Dear colleague,

A shallow strip on a film guides a quasi-TM mode that can lose power sideways into the TE wave of the film. For a symmetric strip this loss cancels, to leading order in the coupling at the strip walls, at the widths
\begin{equation}
w_m=\frac{m\lambda}{\sqrt{N_{TE}^2-n^2}},\qquad m=1,2,\dots,
\end{equation}
where $\lambda$ is the vacuum wavelength, $n$ the effective index of the fundamental quasi-TM mode, and $N_{TE}$ the index of the TE slab wave under the strip. The derivation below starts from Maxwell's equations and ends with a model of a silicon nitride strip on a lithium niobate film.

\section*{Premises and conventions}

The $y$ axis is normal to the film, $z$ runs along the strip, and $x$ runs across it. The strip has height $h$ and fills $|x|<a$, with $a=w/2$. Fields vary as $e^{i(\beta z-\omega t)}$, with $\beta=k_0n$ and $k_0=2\pi/\lambda$. The media are lossless and nonmagnetic. The film may be uniaxial with its optic axis along $y$. Its relative permittivity is then $\varepsilon_t$ for the field components $E_x,E_z$ and $\varepsilon_y$ for $E_y$. The strip and the claddings are isotropic.

The strip replaces cladding material, and the permittivity rises by $\Delta$ where it does so. Let $\chi(y)=1$ in the strip layer and $\chi(y)=0$ elsewhere. If $\varepsilon_c(y)$ denotes the in-plane permittivity of the stack under the strip, then
\begin{equation}
\varepsilon_t(x,y)=\varepsilon_c(y)-\Delta\,\chi(y)\,\Theta(|x|-a),
\end{equation}
with $\Theta$ the unit step. I work to leading order in $\Delta$, while $N_{TE}-n$ stays finite.

A slab wave is called TE if $E_y=0$ and TM if $H_y=0$. Four premises fix the radiation channels:
\begin{enumerate}
\item The index $n$ exceeds the TM index of the bare film and the indices of the claddings. TM slab waves are then evanescent outside the strip, and no wave escapes into the claddings.
\item The TE index $N_f$ of the bare film exceeds $n$, so a TE wave can carry power away sideways.
\item The stack under the strip and the bare film each guide one TE profile.
\item The mode is symmetric: under $x\to-x$ the components $E_y$ and $E_z$ are even, and $E_x$ is odd.
\end{enumerate}
The radiating channel is therefore the TE slab wave. It has $H_y\neq0$, whereas every TM slab wave has $H_y=0$. It suffices to follow $H_y$.

\section*{An equation for the radiating component}

Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k_0^2\,\varepsilon\mathbf E$. Define
\begin{equation}
g=(\nabla\times\mathbf E)_y=\partial_zE_x-\partial_xE_z=i\omega\mu_0H_y .
\end{equation}
Take the curl of the wave equation and keep its $y$ component. On the left stands the double curl of $\nabla\times\mathbf E$, a field without divergence, so its $y$ component is $-\nabla^2g$. On the right,
\begin{equation}
\partial_z(\varepsilon_tE_x)-\partial_x(\varepsilon_tE_z)=\varepsilon_t\,g-(\partial_x\varepsilon_t)E_z ,
\end{equation}
because $\varepsilon_t$ does not depend on $z$. The normal permittivity $\varepsilon_y$ does not enter, since the $y$ component of a curl contains no $E_y$. Hence
\begin{equation}
\nabla^2g+k_0^2\varepsilon_t(x,y)\,g=k_0^2(\partial_x\varepsilon_t)E_z .
\end{equation}
No approximation has been made so far. The permittivity changes with $x$ at the two walls alone, where
\begin{equation}
\partial_x\varepsilon_t=\Delta\,\chi(y)\,[\delta(x+a)-\delta(x-a)] .
\end{equation}
The component $E_z$ is tangential to a wall and continuous there, so its product with the delta function is well defined. By symmetry $E_z(-a,y)=E_z(a,y)$. The source of $H_y$ therefore consists of two sheets of equal strength and opposite sign. They are simple layers: no derivative of a delta function occurs. This fact decides between a sine and a cosine in the final interference factor.

\section*{Reduction to one lateral equation}

Let $u(y)$ be the TE profile of the stack under the strip. It is real, normalised by $\int u^2dy=1$, and obeys
\begin{equation}
u''+k_0^2\varepsilon_c(y)u=k_0^2N_{TE}^2u .
\end{equation}
Project $g$ on this profile by defining $f(x)=\int u\,g\,dy$, with the factor $e^{i\beta z}$ removed. Both $H_y$ and $\partial_yH_y$ are continuous across the horizontal interfaces. The first is the normal component of $\mathbf H$ in nonmagnetic media. The second equals $-\partial_xH_x-\partial_zH_z$ and contains tangential components alone. Two integrations by parts in $y$ thus leave no interface terms, and the projection gives
\begin{equation}
f''+k^2f=k_0^2\Delta\,\Theta(|x|-a)\int\chi\,u\,g\,dy+s\,[\delta(x+a)-\delta(x-a)],
\end{equation}
with
\begin{equation}
k=k_0\sqrt{N_{TE}^2-n^2},\qquad s=k_0^2\Delta\int\chi(y)\,u(y)\,E_z(a,y)\,dy .
\end{equation}

Between the walls the step function vanishes, so $f''+k^2f=0$ there without approximation. This is why the index under the strip governs the phase accumulated between the walls.

Outside the walls, split $g=uf+g'$, where $g'$ is orthogonal to $u$. The part $uf$ changes the lateral wave number to
\begin{equation}
k_o^2=k^2-k_0^2\Delta\int\chi u^2dy .
\end{equation}
First-order perturbation theory for the self-adjoint slab operator identifies this with $k_o^2=k_0^2(N_f^2-n^2)$ to order $\Delta$. I retain this shift because it acts over an unlimited length outside the strip.

The remainder $g'$ is itself driven by terms of order $\Delta$, and it enters the equation for $f$ with another factor $\Delta$. Its part that follows $f$ outward changes $k_o^2$ at order $\Delta^2$. Its other part belongs to profiles that cannot radiate and decays away from the walls. Both are dropped in the leading radiated amplitude. The mode's attenuation is quadratic in that amplitude, so $n$ may be taken as real at this order.

\section*{Solution with two walls}

The source is odd in $x$, and so is $f$. With an outgoing wave outside,
\begin{equation}
f=A\sin kx\quad(|x|<a),\qquad f=B\,e^{ik_o(x-a)}\quad(x>a).
\end{equation}
A delta function on the right side of a second-order equation leaves $f$ continuous and makes $f'$ jump. At $x=a$ the jump is $-s$:
\begin{align}
A\sin ka&=B,\\
ik_oB-kA\cos ka&=-s .
\end{align}
Elimination of $A$ yields
\begin{equation}
B=\frac{s\,\sin ka}{k\cos ka-ik_o\sin ka}.
\end{equation}
For real positive $k$ and $k_o$ the denominator has squared modulus $k^2\cos^2ka+k_o^2\sin^2ka$, which is positive. The amplitude thus vanishes for $s\neq0$ if and only if $\sin ka=0$. The root $a=0$ means no strip and is discarded. The others are $ka=m\pi$, so
\begin{equation}
w_m=2a=\frac{2\pi m}{k}=\frac{m\lambda}{\sqrt{N_{TE}^2-n^2}},\qquad m=1,2,\dots
\end{equation}
This is the stated result. Since $n$ depends on the width, the equation is implicit and must be solved together with the modal condition for $n$.

The partial reflection of the TE wave at the walls, contained in $k_o\neq k$, changes the size of $B$ but leaves its zeros in place. At a magic width $A=(-1)^ms/k$, so TE field remains under the strip. It forms a standing wave with $m$ full periods across the width and nodes of $H_y$ at both walls.

\section*{Reading the result as interference}

Set $k_o=k$ for a moment. Then
\begin{equation}
B=\frac{s}{2ik}\left(e^{ikw}-1\right).
\end{equation}
The second term is the wave emitted at the right wall, and the first is the wave from the left wall after crossing the width $w$. The sources have opposite signs, so the waves cancel when the crossing phase $kw$ is a whole multiple of $2\pi$.

The symmetry of the TM mode matters. If $E_z$ is odd in $x$, as for the first antisymmetric TM mode, the two sheets have equal signs. With $s$ defined at the right wall, the interior solution becomes $A\cos kx$, and the same two wall conditions give
\begin{equation}
B=-\frac{s\cos ka}{k\sin ka+ik_o\cos ka}.
\end{equation}
The zeros then lie at $w=(m-\tfrac12)\lambda/\sqrt{N_{TE}^2-n^2}$, with $n$ the index of that mode.

For a width error, return to the symmetric mode. At fixed $n$ and $s$,
\begin{equation}
|B|^2=\frac{s^2}{k_o^2+k^2\cot^2ka}.
\end{equation}
Its largest value over width is $s^2/k_o^2$, reached at $\cot ka=0$. The radiated power relative to this maximum is
\begin{equation}
\eta=\frac{k_o^2}{k_o^2+k^2\cot^2(kw/2)} .
\end{equation}
Near a magic width, $w=w_m+\delta$, the amplitude is $B\simeq s\delta/2$, so $\eta\simeq(k_o\delta/2)^2$. The power suppression is quadratic in the width error.

\section*{A second route through the volume of the strip}

The same zero follows from the polarisation in the whole strip. Let $\tilde{\mathbf E},\tilde{\mathbf H}$ be a TE wave of the bare film with dependence $e^{-i\beta z-ik_ox}$. Maxwell's equations for this wave and for the mode give
\begin{equation}
\nabla\cdot(\mathbf E\times\tilde{\mathbf H}-\tilde{\mathbf E}\times\mathbf H)
=-i\omega\varepsilon_0\,\Delta\,\chi(y)\,\Theta(a-|x|)\,\tilde{\mathbf E}\cdot\mathbf E .
\end{equation}
The product on the left does not depend on $z$. Integrate over the cross section between two distant planes $x=\pm X$. At $x=X$ the outgoing TE wave and the test wave travel in opposite directions, and the flux is proportional to the outgoing amplitude. At $x=-X$ both have the same lateral dependence, and their bilinear flux vanishes. The radiated amplitude is therefore proportional to the integral of $\tilde{\mathbf E}\cdot\mathbf E$ over the strip.

At leading order the TM field has $H_y=0$. Its in-plane electric field is then free of in-plane curl and can be written as $\nabla_t\Phi$, where $\nabla_t$ contains $\partial_x$ and $\partial_z$. The TE test field is $\tilde{\mathbf E}=\tilde u(y)\,\hat{\mathbf y}\times\nabla_t\tilde\psi$, with $\tilde\psi=e^{-i\beta z-ik_ox}$ and $\tilde u$ the film profile. It has no in-plane divergence, so
\begin{equation}
\nabla_t\Phi\cdot(\hat{\mathbf y}\times\nabla_t\tilde\psi)
=\nabla_t\cdot\left[\Phi\,\hat{\mathbf y}\times\nabla_t\tilde\psi\right].
\end{equation}
The $z$ derivative on the right vanishes because the bracket does not depend on $z$. The $x$ component of $\hat{\mathbf y}\times\nabla_t\tilde\psi$ is $\partial_z\tilde\psi=-i\beta\tilde\psi$. Since $\Phi$ is even in $x$,
\begin{equation}
\int_{-a}^{a}\nabla_t\Phi\cdot(\hat{\mathbf y}\times\nabla_t\tilde\psi)\,dx
=-2\beta\,\Phi(a,y)\sin k_oa ,
\end{equation}
where $\Phi(a,y)$ is taken without its factor $e^{i\beta z}$. The volume integral has collapsed to the walls and has the same sine. It contains $k_o$ in place of $k$ because the film served as the reference. The two differ at order $\Delta$, which this first-order formula does not resolve. The wall calculation keeps the phase of the stack under the strip and so selects $N_{TE}$.

\section*{Slab indices for the illustration}

For numbers we need the slab indices. Let the film have thickness $d$ and indices $n_o$ (in plane) and $n_e$ (normal), let the strip have index $n_s$, and let both claddings have index $n_b$. The TE profile obeys the equation for $u$ above. A TM slab wave has $\mathbf H=v(y)\,\hat{\mathbf y}\times\nabla_t\varphi$, with $\nabla_t^2\varphi=-k_0^2N^2\varphi$. Inserted into Maxwell's equations, it gives
\begin{equation}
\left(\frac{v'}{\varepsilon_t}\right)'+k_0^2\left(1-\frac{N^2}{\varepsilon_y}\right)v=0 .
\end{equation}
The continuous quantities are $u,u'$ for TE and $v,v'/\varepsilon_t$ for TM. Let $\sigma=1$ for TE and $\sigma=1/\varepsilon_t$ for TM, with subscripts $f,s,b$ for film, strip and cladding. The vertical wave numbers are
\begin{equation}
q_s=k_0\sqrt{n_s^2-N^2},\qquad \gamma_b=k_0\sqrt{N^2-n_b^2},
\end{equation}
and in the film $q_f=k_0\sqrt{n_o^2-N^2}$ for TE and $q_f=k_0(n_o/n_e)\sqrt{n_e^2-N^2}$ for TM.

A decaying field in the upper cladding fixes the phase of the cosine at the top of the strip as $\alpha=\arctan[\sigma_b\gamma_b/(\sigma_sq_s)]$. At the bottom of the strip the phase is $\alpha-q_sh$. Matching to the cosine in the film and to the decaying field below gives, for the lowest profile,
\begin{equation}
q_fd=\arctan\frac{\sigma_b\gamma_b}{\sigma_fq_f}
+\arctan\left[\frac{\sigma_sq_s}{\sigma_fq_f}\tan(\alpha-q_sh)\right].
\end{equation}
The bare film follows from $h=0$.

For the TM mode I assume the effective-index model: $\varphi$ and $\partial_x\varphi$ are continuous at the walls. With $M_c$ and $M_f$ the TM slab indices under and beside the strip, the even solution is $\cos\kappa x$ inside and $e^{-\gamma(|x|-a)}$ outside, up to a factor. Hence
\begin{equation}
\kappa\tan\kappa a=\gamma,\quad
\kappa=k_0\sqrt{M_c^2-n^2},\quad
\gamma=k_0\sqrt{n^2-M_f^2}.
\end{equation}
The fundamental mode has $0<\kappa a<\pi/2$. Substitution of $a=m\pi/k$ leaves one equation for $n$ at each $m$.

\section*{Nitride strip on a lithium niobate film}

Take $\lambda=1550$ nm, a film thickness of 400 nm and a strip height of 50 nm. The model assumes $n_o=2.2$ and $n_e=2.1$ for the film, with its optic axis normal to the plane, $n_s=2.0$ for the nitride, and $n_b=1.44$ for an oxide below and above. The results are those of this model. The slab equation gives

\begin{center}
\begin{tabular}{lcc}
 & under the strip & bare film\\
TE index & 1.944 & 1.921\\
TM index & 1.749 & 1.710
\end{tabular}
\end{center}

The joint solution for the mode index and the magic width is

\begin{center}
\begin{tabular}{ccc}
$m$ & $n$ & $w_m$ (nm)\\
1 & 1.732 & 1759\\
2 & 1.742 & 3596
\end{tabular}
\end{center}

In both cases $n$ lies above the TM index of the bare film and below its TE index, as the premises require. The TE wave that would leave a strip of another width travels in the film at an angle $\arccos(n/N_f)$ to the strip. With the index found for $m=1$ this angle is 25.6 degrees.

At which widths does the strip stop radiating? The plot shows $\eta$ against $w$ at a wavelength of 1550 nm, a film thickness of 400 nm and a strip height of 50 nm, with $n$ solved from the modal condition at each width and the power measured relative to $s^2/k_o^2$ at that same width. The curve falls to zero at $w_1$ and $w_2$ and rises to its full height between them.

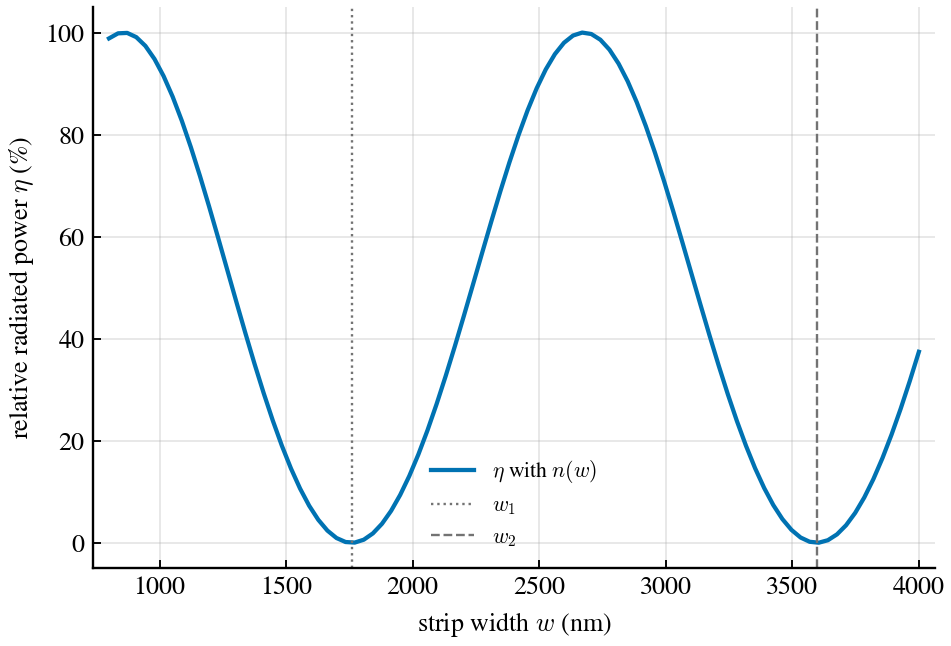

A strip wider than $w_1$ by 20 nm has $\eta=0.11\,\%$ when $n$ and $s$ are held at their values for $w_1$. For this model, then, the first width to write is 1759 nm.